HOW A ROUND ION BEAM SPREADS UNDER ITS OWN CHARGE

A drifting beam of positive ions carries a charge that pushes its own edge outward. This guide derives the distance z in which the beam radius grows from r₀ to R r₀. At each stop, cover the lines below it and predict the next step before reading on.

PREMISES AND CONVENTIONS

SI units are used. The z axis is the beam axis, r is the distance from it, and a(z) is the beam radius. A prime means d/dz.

1. The beam is steady and round. It carries the current I > 0 of ions with charge q > 0 and mass m. At z = 0 its radius is r₀ and its current density is uniform.
2. The beam is cold and initially parallel: at z = 0 no ion has a radial velocity.
3. Every ion keeps the same axial speed v, which is far below the speed of light. The magnetic self-force is left out.
4. Neutralising charge has a density equal to −f times the ion charge density at every point, with f fixed and 0 ≤ f < 1.
5. The radius changes slowly along z. The radial field at each z is therefore taken as that of a long cylinder with the local charge per length. No external field acts.

STEP 1. THE FIELD AT THE EDGE

Stop. The current I is the same at every z. What is the ion charge per unit length, and does it fall as the beam widens?

Charge passes a plane at the rate I and moves on at speed v, so the ion charge per length is I/v. It does not depend on a. With the neutralising charge included, the net charge per length is (1 − f)I/v.

Apply Gauss's law to a coaxial cylinder of radius a and length L. By premise 5 the flux leaves through the curved side, so

2πaL E(a) = (1 − f)IL/(ε₀v),

E(a) = (1 − f)I/(2πε₀va).   (1)

STEP 2. FROM TIME TO DISTANCE

Newton's second law for an edge ion is m d²a/dt² = qE(a). Since dz/dt = v is constant, d²a/dt² = v²a″. Dividing by mv² gives

a″ = κ/a,   κ = qI(1 − f)/(2πε₀mv³).   (2)

κ is a pure number, and it is positive under the premises.

STEP 3. DOES THE BEAM STAY UNIFORM?

Stop. An ion starts at radius s r₀, with 0 < s < 1. Which part of the current pushes it outward, and what path do you expect?

At z = 0 the density is uniform, so the current inside the ion's radius is s²I. As long as paths do not cross, this enclosed current is conserved. Gauss's law at the ion's radius r then gives

r″ = s²κ/r.   (3)

Try r = s a(z). The left side is s a″ = sκ/a by (2). The right side is s²κ/(s a) = sκ/a. The two agree, and the starting values r = s r₀ and r′ = 0 agree as well. These paths keep their order, so the assumption of no crossing is consistent.

The ring between s and s + ds carries the current 2sI ds through the area 2πa²s ds. Its current density is I/(πa²), the same for every s. The beam therefore remains uniform while it expands, and the edge equation (2) describes the whole beam.

STEP 4. THE FIRST INTEGRATION

Stop. Equation (2) contains a″ and a, but not z itself. By what should you multiply it to make both sides derivatives?

Multiply by a′:

a′a″ = κ a′/a,   that is,   (a′²/2)′ = (κ ln a)′.

Integrate from 0 to z, using a(0) = r₀ and a′(0) = 0:

a′² = 2κ ln(a/r₀).   (4)

Since a″ = κ/a is positive, a′ grows from zero and is positive for z > 0. The positive root applies:

a′ = √(2κ ln(a/r₀)).   (5)

The constant a = r₀ also satisfies (5), but it has a″ = 0 and violates (2). It is therefore discarded.

STEP 5. THE SECOND INTEGRATION

Stop. Separate the variables in (5) and measure the radius in units of r₀. Which end of the integral needs care?

With u = a/r₀, equation (5) becomes dz = r₀ du/√(2κ ln u). Integration from u = 1 to u = R gives the spreading curve:

z = (r₀/√(2κ)) ∫₁ᴿ du/√(ln u).   (6)

The integrand diverges at u = 1. For u > 1, however, ln u ≥ (u − 1)/u, so the integrand is at most √(R/(u − 1)) on the interval. The integral of that bound is 2√(R(R − 1)), which is finite. The distance is therefore finite too.

The integrand is positive, so z increases with R. Since ln u < u, the integral also exceeds ∫₁ᴿ du/√u, which grows without bound. Each distance z ≥ 0 thus belongs to one value of R ≥ 1.

STEP 6. REMOVING THE SINGULARITY

Stop. Which substitution turns √(ln u) into a plain variable?

Set u = exp(t²) with t ≥ 0. Then √(ln u) = t and du = 2 exp(t²) t dt. The factor t cancels:

z = r₀ √(2/κ) ∫₀ᵀ exp(t²) dt,   T = √(ln R).   (7)

This form has a smooth integrand and is convenient for numerical work.

STEP 7. CHECKING THE CURVE AGAINST THE FORCE

Stop. Let the upper limit in (7) be a variable t, so that a = r₀ exp(t²). Can you recover a″ = κ/a without solving for a(z)?

The two derivatives along the curve are

da/dt = 2r₀ t exp(t²),   dz/dt = r₀√(2/κ) exp(t²).

Their ratio is a′ = t√(2κ). Differentiate this with respect to t and divide by dz/dt once more:

a″ = √(2κ)/[r₀√(2/κ) exp(t²)] = κ/[r₀ exp(t²)] = κ/a.

At t = 0 the curve has z = 0, a = r₀ and a′ = 0. The equation of motion and both starting conditions are satisfied.

Near the start, a″(0) = κ/r₀ gives R ≈ 1 + κz²/(2r₀²) to second order in z. The edge begins as a parabola.

STEP 8. WHAT κ MEASURES

Let Eₖ = mv²/2 be the axial kinetic energy. Then mv³ = 2Eₖv, and

κ = qI(1 − f)/(4πε₀Eₖv).   (8)

Stop. Compare this with the potential difference between the axis and the edge. What do you find?

Inside the uniform beam the field is E(r) = (1 − f)Ir/(2πε₀va²). Its integral from r = 0 to r = a is

Δφ = (1 − f)I/(4πε₀v).   (9)

Hence κ = qΔφ/Eₖ: the potential energy difference across the beam, divided by the axial kinetic energy. This gives a test of premise 3. In the fixed potential that leads to (9), two test ions of charge q and equal total energy, one on the axis and one at the edge, differ in kinetic energy by qΔφ = κEₖ.

Equation (4) gives a second test. The quantity a′² = 2κ ln R is the ratio of radial to axial kinetic energy for an edge ion. It must be small for the slow change of radius in premise 5.

Finally, v = √(2Eₖ/m) turns (8) into

κ = qI(1 − f)√m/(4√2 πε₀Eₖ^(3/2)).   (10)

At fixed r₀, R, q, m and f, the distance (6) is proportional to Eₖ^(3/4)/√I.

NUMERICAL ILLUSTRATION: BORON AFTER DECELERATION

A beam of B⁺ ions carries 1 mA at Eₖ = 500 eV after deceleration. Each ion has mass 11.009 amu and charge q = e, the elementary charge. There is no neutralisation, so f = 0. The initial radius is set at 10 mm. Find the distance in which the radius doubles, R = 2.

Stop. Which quantity comes first, and which follow from it?

The speed comes first:

v = √(2Eₖ/m) = 93.6 km/s.

Equation (2) then gives κ = 0.192. The integral in (6) from 1 to R is 2.15. The distance is

z = (r₀/√(2κ)) × 2.15 = 34.6 mm.

At that point the beam radius is 20 mm and the edge slope is a′ = √(2κ ln R) = 0.516.

Now apply the two tests of Step 8. The potential difference (9) is 96.0 V, and its ratio to the 500 V equivalent of the kinetic energy is κ. The energy ratio a′² is 0.266. Both ratios exceed 1/10, so equal axial speeds and a slowly changing radius are imposed on this case and do not follow from small ratios. The distance of 34.6 mm is the result of the stated model, in which every ion keeps the axial speed v and each slice has the field of a long cylinder.

The beam edge first follows the starting parabola of Step 7 and then falls below it: where the radius has doubled to 20 mm, the parabola already gives 21.5 mm. Both curves show the beam radius a against the distance z for the B⁺ beam of this example, with I = 1 mA, Eₖ = 500 eV, r₀ = 10 mm and f = 0 held fixed.

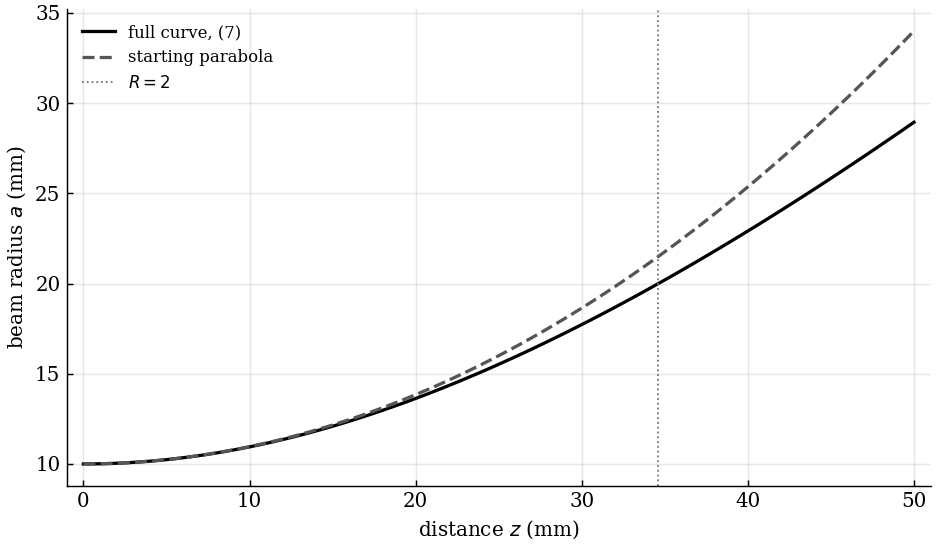

